# How does carbon poison O₂ dissociation on Rh(100) when the carbon atoms interact?

**Question.** I am modelling O₂ dissociation on Rh(100) that is partly covered with carbon from precursor ligand fragments. In my model an O₂ molecule needs two adjacent empty sites. For randomly placed carbon at coverage $\theta$ I multiply the clean-surface rate by $(1-\theta)^2$. What replaces this factor if neighbouring carbon atoms repel or attract each other with an energy $w$? And does repulsion help the oxygen, since it spreads the carbon out, or does it hurt?

---

## Answer

It hurts. In the quasi-chemical approximation the factor becomes

$$
P_{00}=1-\theta-\frac{2\theta(1-\theta)}{1+B},\qquad
B=\sqrt{1-4\theta(1-\theta)\left(1-e^{-w/kT}\right)} .
$$

Here $P_{00}$ is the probability that a given pair of adjacent sites is empty, and $w$ is the energy of one nearest-neighbour carbon pair relative to two separated carbon atoms. Positive $w$ means repulsion. The derivation follows.

### Premises

1. The adsorption sites form a square lattice. Each site has $z=4$ nearest neighbours and holds one carbon atom or none.
2. The carbon coverage $\theta$ is fixed, with $0<\theta<1$. The carbon is mobile enough to be in equilibrium at temperature $T$, and oxygen coverage is low enough to be left out of the site balance.
3. The carbon layer is homogeneous: every site has the same mean occupation, and every nearest-neighbour bond has the same pair probabilities.
4. The interaction energy is $w$ for each nearest-neighbour carbon pair, and correlations enter the entropy through nearest-neighbour pairs. This is the quasi-chemical approximation, written out in step 3.
5. O₂ dissociates on an empty nearest-neighbour pair with a rate constant $\kappa$ that does not depend on the sites around that pair. Other pairs do not contribute.

### Step 1: from the rate to a pair probability

A lattice of $N$ sites has $zN/2$ nearest-neighbour bonds, because each bond is shared by two sites. By premise 5 the total dissociation rate is

$$
r=\frac{zN}{2}\,\kappa\,P_{00}.
$$

On the clean surface $P_{00}=1$. At the same temperature and O₂ pressure, the ratio to the clean-surface rate $r_0$ is therefore

$$
\frac{r}{r_0}=P_{00}.
$$

### Step 2: one unknown is left

Let $P_{ij}$ be the probability that the first site of a bond has occupation $i$ and the second has occupation $j$, with 1 for carbon and 0 for empty. Summing over the second site, and then over the first, gives

$$
P_{11}+P_{10}=\theta,\qquad P_{11}+P_{01}=\theta .
$$

Hence $P_{10}=P_{01}\equiv x$. The first site is empty with probability $1-\theta=P_{00}+P_{01}$, so

$$
P_{11}=\theta-x,\qquad P_{00}=1-\theta-x .
$$

All probabilities must be non-negative, which confines $x$ to $0\le x\le\min(\theta,1-\theta)$.

Eliminating $x$ gives a relation that will explain the sign of the effect:

$$
P_{00}=1-2\theta+P_{11}. \tag{1}
$$

### Step 3: the free energy

Define the entropy of one site and of one pair by

$$
S_1=-k\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right],\qquad
S_2=-k\sum_{i,j}P_{ij}\ln P_{ij}.
$$

Two independent sites would have entropy $2S_1$, so the correlation on one bond changes the entropy by $S_2-2S_1$. Premise 4 adds this correction for each of the $z/2$ bonds per site:

$$
\frac{S}{N}=S_1+\frac z2\,(S_2-2S_1).
$$

The interaction energy per site is $(z/2)\,wP_{11}$. At fixed $\theta$ the term $S_1$ is constant, and so is the binding energy of carbon to the metal. The part of the free energy that depends on $x$ is thus $(z/2)\,kT\,g(x)$ per site, with

$$
g(x)=\frac{w}{kT}(\theta-x)+(\theta-x)\ln(\theta-x)+2x\ln x+(1-\theta-x)\ln(1-\theta-x).
$$

The factor 2 in front of $x\ln x$ counts the two mixed arrangements, 10 and 01.

### Step 4: minimise it

Differentiating term by term, the constants $-1+2-1$ cancel, and

$$
g'(x)=-\frac{w}{kT}+\ln\frac{x^2}{(\theta-x)(1-\theta-x)} .
$$

The second derivative is

$$
g''(x)=\frac{1}{\theta-x}+\frac{2}{x}+\frac{1}{1-\theta-x}>0 .
$$

The slope runs from $-\infty$ at $x\to0$ to $+\infty$ at the upper end of the interval, and it increases throughout. There is therefore exactly one stationary point, and it is the minimum. Setting $g'=0$ gives the quasi-chemical law

$$
\frac{P_{11}P_{00}}{P_{10}^2}=e^{-w/kT}. \tag{2}
$$

It has the form of a mass-action law for the exchange of two mixed pairs for one carbon pair and one empty pair. The coordination number $z$ has cancelled.

### Step 5: solve the quadratic

Write $q=1-e^{-w/kT}$, so that $q<1$. Equation (2) reads

$$
(\theta-x)(1-\theta-x)=(1-q)x^2 .
$$

The left side expands to $\theta(1-\theta)-x+x^2$, which leaves

$$
qx^2-x+\theta(1-\theta)=0 .
$$

For $q\neq0$ the roots are

$$
x_\pm=\frac{1\pm B}{2q},\qquad B=\sqrt{1-4\theta(1-\theta)q}.
$$

Since $4\theta(1-\theta)\le1$ and $q<1$, the radicand is positive. The root must lie in the interval of step 2, whose upper end is at most $1/2$:

- For $q>0$, $x_+>1/(2q)>1/2$, so $x_+$ is excluded.
- For $q<0$, $x_+<0$, so $x_+$ is excluded again.

Step 4 guarantees one solution inside the interval, so it is $x_-$. Multiplying numerator and denominator by $1+B$ and using $1-B^2=4\theta(1-\theta)q$,

$$
x=\frac{1-B^2}{2q(1+B)}=\frac{2\theta(1-\theta)}{1+B}.
$$

This form also covers $q=0$, where the quadratic becomes linear with solution $x=\theta(1-\theta)$ and $B=1$. Inserting $x$ into $P_{00}=1-\theta-x$ gives

$$
\boxed{\frac{r}{r_0}=P_{00}=1-\theta-\frac{2\theta(1-\theta)}{1+B}}
$$

### Step 6: why repulsion hurts

At $w=0$ we have $B=1$ and recover $P_{00}=(1-\theta)^2$. For any $w$, the result can be rearranged as

$$
P_{00}=(1-\theta)^2-\theta(1-\theta)\,\frac{1-B}{1+B}.
$$

Repulsion gives $B<1$, so the factor falls below the random value. Attraction gives $B>1$ and raises it. The change is monotonic:

$$
\frac{\partial P_{00}}{\partial(w/kT)}=-\frac{4\theta^2(1-\theta)^2e^{-w/kT}}{B(1+B)^2}<0 .
$$

Equation (1) shows the reason. Each carbon atom blocks the bonds that end on it. A bond with carbon at both ends is blocked twice, although one carbon atom would have sufficed. Repulsion removes such doubly blocked bonds, so the same amount of carbon blocks more distinct bonds. Spreading the carbon out is what does the damage.

At low coverage, $B=1-2\theta q+O(\theta^2)$, and the result expands to

$$
P_{00}=1-2\theta+\theta^2e^{-w/kT}+O(\theta^3).
$$

The initial slope is $-2$ for every finite $w$. The interaction first appears in the curvature.

The formula also has two limits at fixed $\theta$:

- For $w/kT\to+\infty$, $B\to|1-2\theta|$ and $P_{00}\to\max(0,\,1-2\theta)$.
- For $w/kT\to-\infty$, $B\to\infty$ and $P_{00}\to1-\theta$.

### A check that does not use the pair entropy

Take a long closed ring of sites, for which $z=2$, and let $\zeta$ be the carbon activity. Splitting each site's activity equally between its two bonds, the statistical weight of a configuration is a product of bond factors

$$
M_{ij}=\zeta^{(i+j)/2}e^{-ijw/kT}.
$$

The matrix $M$ is symmetric with positive entries, so by the Perron–Frobenius theorem its largest eigenvalue $\lambda$ is non-degenerate and has a normalised eigenvector $v$ with positive components. As the ring becomes infinitely long, the rest of the ring contributes the factor $v_iv_j/\lambda$, and

$$
P_{ij}=\frac{M_{ij}v_iv_j}{\lambda}.
$$

In the ratio of equation (2) the eigenvector components, $\lambda$ and $\zeta$ all cancel:

$$
\frac{P_{11}P_{00}}{P_{10}^2}=\frac{M_{11}M_{00}}{M_{10}^2}=e^{-w/kT}.
$$

On the ring the law thus follows without the entropy expression of step 3. On the square lattice it rests on premise 4.

### Numbers for a model Rh(100) surface

Take $T=$ 500 K and a carbon coverage $\theta=$ 0.3. The interaction energy is an assumed model parameter of magnitude 40 meV, so that $|w|/kT=$ 0.928. For the repulsive sign,

- $e^{-w/kT}=$ 0.395 and $B=$ 0.701,
- $P_{10}=2\theta(1-\theta)/(1+B)=$ 0.247,
- $P_{00}=1-\theta-P_{10}=$ 0.453.

The same steps with $w=0$ and with the attractive sign complete the comparison:

| $w$ (meV) | $B$ | $P_{10}$ | $P_{11}$ | $r/r_0=P_{00}$ |
|---|---|---|---|---|
| +40 (repulsion) | 0.701 | 0.247 | 0.0531 | 0.453 |
| 0 (random) | 1 | 0.210 | 0.0900 | 0.490 |
| −40 (attraction) | 1.51 | 0.167 | 0.133 | 0.533 |

In this model, repulsion lowers the O₂ dissociation rate by 7.52 % relative to randomly placed carbon at the same coverage, while attraction of equal magnitude raises it by 8.73 %.

The plot below shows $r/r_0$ against carbon coverage at $T=$ 500 K for random carbon and for both signs of $w$ with $|w|=$ 40 meV, together with the two limits of step 6. At every coverage between 0 and 1, the repulsive curve lies below the random one and the attractive curve above it. The three curves leave the clean surface with the same slope and separate only as the coverage grows.

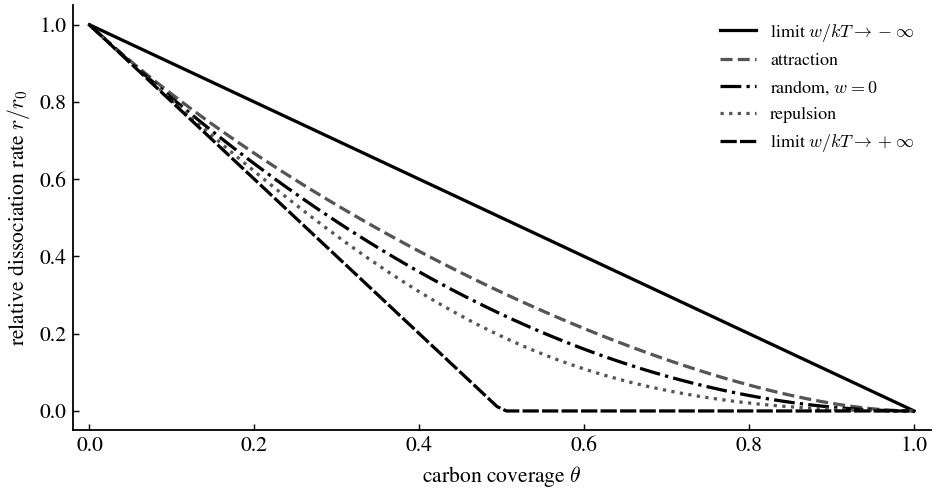

